# Switching a model FePt dot: the Stoner–Wohlfarth astroid

## Problem

A model dot of L1₀ FePt is an oblate spheroid of diameter $D$ = 10 nm and height $t$ = 5 nm. Its symmetry axis $x$ is the crystal's $c$ axis. The two-atom cell has $a$ = 2.7268 Å and $c$ = 3.7261 Å (compiled room-temperature values, Sawada 2023).

Assume, per cell, a moment $\mu$ = 3 $\mu_B$ and an anisotropy energy $\kappa\sin^2\theta$ with $\kappa$ = 1 meV, where $\theta$ is the angle between the magnetization and $+x$. Assume also that the magnetization is uniform, has fixed length, and follows its local energy minimum, without thermal activation or precession, until that minimum vanishes. All results belong to this model; units are SI.

The dot starts along $+x$. A field $(H_x,H_y)=H(-\cos\psi,\sin\psi)$, with $0<\psi<90^\circ$, is raised slowly from zero.

1. Find the anisotropy field $H_K$.
2. Derive the fields at which the metastable state disappears, and the lowest switching field.
3. At which angles does $\mu_0H$ = 7 T reverse the dot?
4. Compare the switching and coercive fields at $\psi$ = 80°.

## Solution

**The constant $K$ includes the shape.** The cell volume is $v=a^2c$ = 2.77 × 10⁻²⁹ m³. Hence $M_s=\mu/v$ = 1.00 × 10⁶ A/m and $K_u=\kappa/v$ = 5.78 × 10⁶ J/m³.

With eccentricity $\epsilon=\sqrt{1-t^2/D^2}$, the spheroid's demagnetizing factors are

$$N_x=\frac{1}{\epsilon^2}\left(1-\frac{\sqrt{1-\epsilon^2}}{\epsilon}\arcsin\epsilon\right),\qquad N_y=N_z=\frac{1-N_x}{2},$$

here $N_x$ = 0.527 and $N_y$ = 0.236. The magnetostatic energy density $\tfrac12\mu_0M_s^2(N_x\cos^2\theta+N_y\sin^2\theta)$ is a constant plus a multiple of $\sin^2\theta$, so it merges with the crystal term:

$$K=K_u-\tfrac12\mu_0M_s^2(N_x-N_y),\qquad H_K=\frac{2K}{\mu_0M_s}.$$

The shape subtracts 1.84 × 10⁵ J/m³, leaving $K$ = 5.60 × 10⁶ J/m³. Thus $H_K$ = 8.87 × 10⁶ A/m, or $\mu_0H_K$ = **11.2 T**.

**One angle suffices.** At fixed $\theta$, turning the magnetization about $x$ changes the Zeeman energy and leaves the other terms unchanged. For $H_y>0$ the minima therefore lie in the $xy$ plane with $0<\theta<\pi$. With $\mathbf h=\mathbf H/H_K$ and dot volume $V$, the energy is, up to a constant,

$$e=\frac{E}{2KV}=\tfrac12\sin^2\theta-h_x\cos\theta-h_y\sin\theta .$$

**Counting the minima gives the astroid.** Equilibrium requires

$$e'=\sin\theta\cos\theta+h_x\sin\theta-h_y\cos\theta=0,$$

that is, $h_x=g(\theta)\equiv h_y\cot\theta-\cos\theta$. Substituting this into the curvature gives

$$e''=\cos2\theta+h_x\cos\theta+h_y\sin\theta=\frac{h_y-\sin^3\theta}{\sin\theta}=-g'(\theta)\sin\theta .$$

Minima thus lie where $g$ falls. Across the interval, $g$ runs from $+\infty$ to $-\infty$. For $h_y\ge1$ it falls throughout, and there is one minimum.

For $0<h_y<1$ it falls, rises and falls again. It turns at $\theta_c<\pi/2$ and at $\pi-\theta_c$, where $\sin^3\theta_c=h_y$, taking the values $-\cos^3\theta_c$ and $+\cos^3\theta_c$. There are consequently two minima for $|h_x|<\cos^3\theta_c$ and one beyond. The initial state, on the branch $\theta<\theta_c$, merges with the barrier at

$$h_x=-\cos^3\theta_c,\qquad h_y=\sin^3\theta_c .$$

Eliminating $\theta_c$ and reflecting in both axes gives the astroid

$$\boxed{|h_x|^{2/3}+|h_y|^{2/3}=1.}$$

The surviving minimum has $\theta>\pi-\theta_c$. Its branch does not end at any $h_x\le0$, so removing the field leaves the dot along $-x$: it has switched.

**The field angle differs from the magnetization angle.** The parametric form gives $\tan\psi=\tan^3\theta_c$, and the switching field $h_{sw}=H_{sw}/H_K$ obeys

$$h_{sw}=\left(\cos^{2/3}\psi+\sin^{2/3}\psi\right)^{-3/2},$$

$$h_{sw}^2=\cos^6\theta_c+\sin^6\theta_c=1-\tfrac34\sin^22\theta_c .$$

The second form shows the minimum without differentiation: $h_{sw}=1/2$ at $\theta_c=\psi=45^\circ$. The lowest switching field is $\mu_0H_K/2$ = **5.58 T**.

**A field between $H_K/2$ and $H_K$ switches within a window.** The given field has $h$ = 7 T / 11.2 T = 0.628. The condition $h>h_{sw}$ becomes $\theta_1<\theta_c<90^\circ-\theta_1$, with

$$\theta_1=\tfrac12\arcsin\left(2\sqrt{\frac{1-h^2}{3}}\right).$$

Here $\theta_1$ = 32.0°. Converting with $\tan\psi=\tan^3\theta_c$, the dot reverses for $\psi$ between **13.7° and 76.3°**.

**Coercivity is a different threshold.** Define $H_c$ as the field at which the magnetization's projection on the field direction, $-M_s\cos(\theta+\psi)$, changes sign. Along the sweep the equilibrium condition reads

$$\sin\theta\cos\theta=h\sin(\theta+\psi).$$

For $\psi\le45^\circ$, $\theta_c+\psi\le90^\circ$, so the sign changes at the jump and $H_c=H_{sw}$. For $\psi>45^\circ$ the magnetization passes $\theta=90^\circ-\psi$ before reaching $\theta_c$, which gives

$$H_c=\tfrac12H_K\sin2\psi .$$

At $\psi$ = 80°, $\mu_0H_c$ = **1.91 T**, whereas $\mu_0H_{sw}$ = **7.51 T**. The applied 7 T lies between them. Solving the equilibrium condition on the initial branch gives $\theta$ = 47.5°, short of the jump at 60.7°. The projection has changed sign, yet the dot returns to $+x$ when the field is removed.

The field $\mu_0H$ at each of the two thresholds is plotted against $\psi$ for $\mu_0H_K$ = 11.2 T. The switching field is symmetric about its minimum of 5.58 T and lies below the applied 7 T between 13.7° and 76.3°. The coercive field coincides with it up to the minimum, then falls to zero as the field turns toward the hard axis, while the switching field climbs back to $\mu_0H_K$.

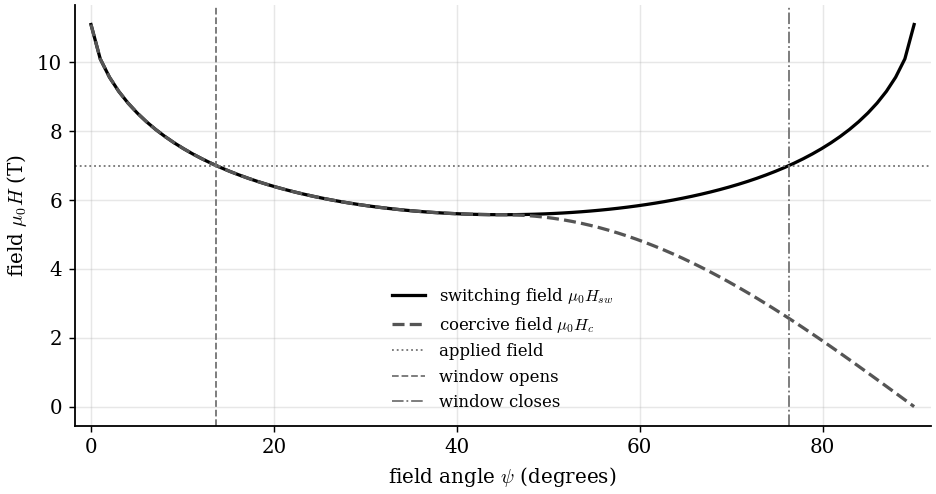

